Dear colleague,

Your Gd 4d lines contain the width of a feature that you did not fit: the super-Coster-Kronig (sCK) width of the $^7D$ term, in which the 4d hole is filled by one 4f electron while another 4f electron is ejected. Two sharp $^9D$ lines and one calculated energy narrow it to two values, and the position of a third line decides between them.

## The data

The readings are made for this exercise and rounded as data are. Widths are Lorentzian full widths at half maximum with the instrumental part removed. Positions are final-state energies above the $^9D_6$ line.

| Quantity | Value (eV) | Standard uncertainty (eV) |
|---|---|---|
| width of $^9D_6$, $W_6$ | 0.40 | 0.01 |
| width of $^9D_5$, $W_5$ | 0.63 | 0.01 |
| position of $^9D_5$, $\delta$ | 1.06 | 0.01 |
| $^7D-{}^9D$ energy, calculated without spin-orbit coupling, $\Delta$ | 8.0 | 0.3 |
| position of $^9D_4$, held back | 2.12 | 0.01 |
| width of $^9D_4$, held back | 0.83 | 0.01 |

I treat the errors as independent. **The problem:** find the 4d spin-orbit constant $\zeta$ and the sCK width $\Gamma_s$ of $^7D$.

## Why spin matters

Take a core hole and an open shell, $c^{-1}l^n$, with $2\le n\le 2l+1$. Its largest spin is $(n+1)/2$. After sCK decay the ion has $l^{n-2}$, with spin at most $(n-2)/2$, and the ejected electron adds at most 1/2. The final spin is therefore at most $(n-1)/2$. The Coulomb interaction conserves total spin, so the maximal-spin term has no sCK decay.

For $4d^9 4f^7$ the final spin is at most 3. This closes the channel to $^9D$ ($S=4$), while spin leaves it open to $^7D$ ($S=3$).

My model has these premises:

- The 4f shell stays in $^8S$ before the decay; the photoelectron and the valence electrons are spectators.
- Spin-orbit coupling acts on the 4d hole alone, as $-\zeta\,\mathbf l\cdot\mathbf s$ with $\zeta>0$.
- All other decay channels give both terms the same width $\Gamma_b$.
- The widths do not depend on energy.

## The two-level problem

Since $^7D$ reaches at most $J=5$, the $^9D_6$ state stays pure. Hence $\Gamma_b=W_6$, and its energy is $-\zeta$, because $\mathbf l\cdot\mathbf s=1$ there.

For $J=2$ to 5 the two terms mix. In $^9D$ the hole spin projects onto the total spin as $\mathbf s\to\mathbf S/8$, so

$$\langle \mathbf l\cdot\mathbf s\rangle=\frac{J(J+1)-26}{16},\qquad p_J\equiv 1-\langle \mathbf l\cdot\mathbf s\rangle=\frac{42-J(J+1)}{16}.$$

Thus $p_5=3/4$ and $p_4=11/8$. The eigenvalues of $\mathbf l\cdot\mathbf s$ are $1$ and $-3/2$, so $1-\mathbf l\cdot\mathbf s$ has trace 5/2 and determinant zero. This fixes the other diagonal element and the coupling. Measured from $^9D_6$, with $\Gamma_b$ subtracted, the effective Hamiltonian is

$$\begin{pmatrix} p_J\zeta & -b_J\zeta\\ -b_J\zeta & C+(5/2-p_J)\zeta\end{pmatrix},\qquad b_J^2=p_J(5/2-p_J),\quad C=\Delta-\frac{i\Gamma_s}{2}.$$

The width sits in one corner because every sCK amplitude from $S=4$ vanishes. The complex energies $u$ obey

$$u^2-(C+\tfrac52\zeta)\,u+p_J\,\zeta\,C=0 .$$

Expanding the lower root for $J=5$ to second order in $\zeta$ gives the borrowed width

$$\gamma\simeq\frac{21}{16}\,\frac{\zeta^2\,\Gamma_s}{\Delta^2+\Gamma_s^2/4}.$$

For $\Gamma_s\ll2\Delta$ this is of order $(\zeta/\Delta)^2\Gamma_s$: the forbidden term borrows width from the allowed one. I keep the full quadratic equation for the inversion.

## Inverting it

For $^9D_5$ put $u=\delta-i\gamma/2$, with $\gamma=W_5-W_6=$ 0.23 eV. Define

$$v=\tfrac34\zeta-\delta,\qquad D=\Delta+\tfrac74\zeta-\delta .$$

Here $v$ is the downward push on the line by $^7D$. The quadratic equation becomes

$$\left(-v-\frac{i\gamma}{2}\right)\left(-D+\frac{i(\Gamma_s-\gamma)}{2}\right)=\frac{21}{16}\zeta^2 .$$

Its imaginary and real parts give

$$\Gamma_s=\gamma\left(1+\frac Dv\right),\qquad F\equiv D\left(v^2+\frac{\gamma^2}{4}\right)-\frac{21}{16}\zeta^2v=0 .$$

The cubic terms in $F$ cancel, leaving $F=A\zeta^2-B\zeta+K$ with

$$A=\tfrac9{16}\Delta-\tfrac{15}8\delta,\quad B=\tfrac32\delta\Delta-\tfrac{13}4\delta^2-\tfrac7{16}\gamma^2,\quad K=(\Delta-\delta)\left(\delta^2+\tfrac{\gamma^2}4\right).$$

There are two roots:

| Root | $\zeta$ (eV) | $\Gamma_s$ (eV) | predicted $^9D_4$ position (eV) |
|---|---|---|---|
| upper | 2.12 | 4.87 | 2.13 |
| lower | 1.48 | 41.7 | 1.99 |

The last column uses the same quadratic equation with $p_4$. The lower root misses your held-back position by 0.13 eV. The combined standard uncertainty of that difference, reading and prediction together, is 0.021 eV, so I reject this root. The upper root agrees with the position within 0.01 eV. It also predicts a total $^9D_4$ width of 0.822 eV, again within 0.01 eV of your reading.

At the accepted parameters the second-order formula would give $\gamma=$ 0.41 eV, above the 0.23 eV that you read. That is why the full equation was needed.

The borrowed width $\gamma$ of $^9D_5$ is plotted against $\zeta$ from the full quadratic equation and from the second-order formula, with $\Delta=$ 8.0 eV and $\Gamma_s=$ 4.87 eV held fixed. The two curves merge at small $\zeta$ and separate as $\zeta$ grows, with the second-order one above. At the accepted $\zeta$ only the full curve passes through your reading.

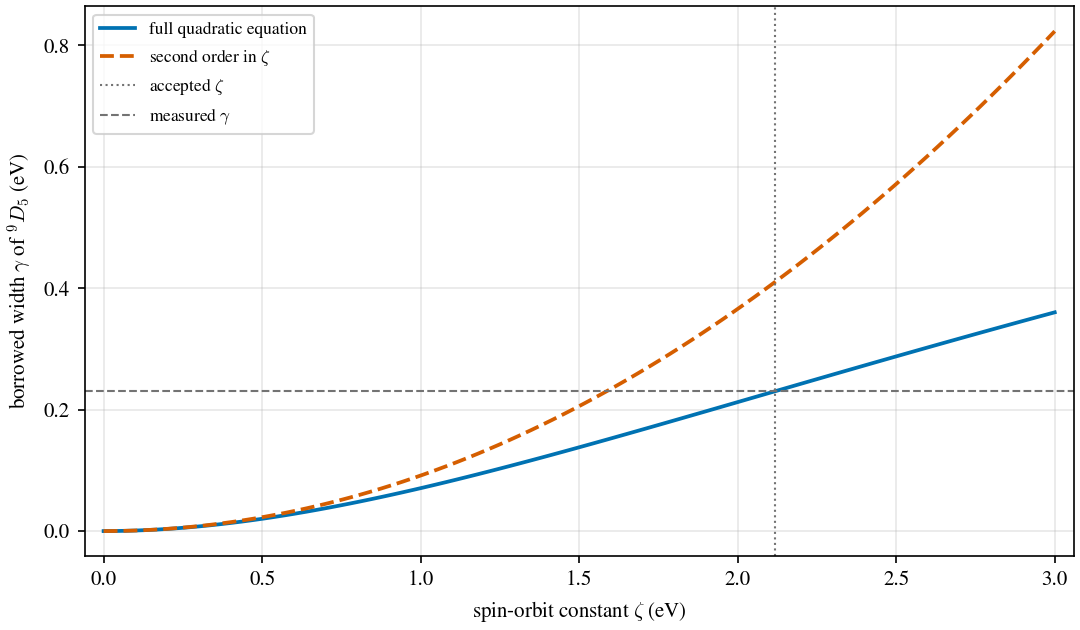

## How your errors carry through

Let $q$ stand for $\delta$, $\gamma$ or $\Delta$. Differentiating $F=0$ gives

$$\frac{d\zeta}{dq}=-\frac{\partial F/\partial q}{\partial F/\partial\zeta},\qquad \frac{d\Gamma_s}{dq}=\frac{\partial\Gamma_s}{\partial q}+\frac{\partial\Gamma_s}{\partial\zeta}\frac{d\zeta}{dq}.$$

The second term matters because $v$ is a difference that shifts with $\zeta$. Independent width errors give $\sigma_\gamma=\sqrt{\sigma_{W_5}^2+\sigma_{W_6}^2}=$ 0.014 eV. To first order, the contributions are:

| Source | to $\sigma_\zeta$ (eV) | to $\sigma_{\Gamma_s}$ (eV) |
|---|---|---|
| $\delta$ | 0.035 | 0.12 |
| $\gamma$ | 0.011 | 0.36 |
| $\Delta$ | 0.055 | 0.45 |
| in quadrature | 0.066 | 0.59 |

## Result

$$\zeta=(2.12\pm0.07)\ \text{eV},\qquad \Gamma_s=(4.9\pm0.6)\ \text{eV}.$$

The largest contribution to both errors comes from the calculated $\Delta$, so a better value of that energy is the first thing to seek. The $^9D_6$ line has no sCK width in this model, and its 0.40 eV belongs entirely to the other channels. The unmixed $^7D_1$ state has the total width $\Gamma_s+\Gamma_b=$ 5.27 eV.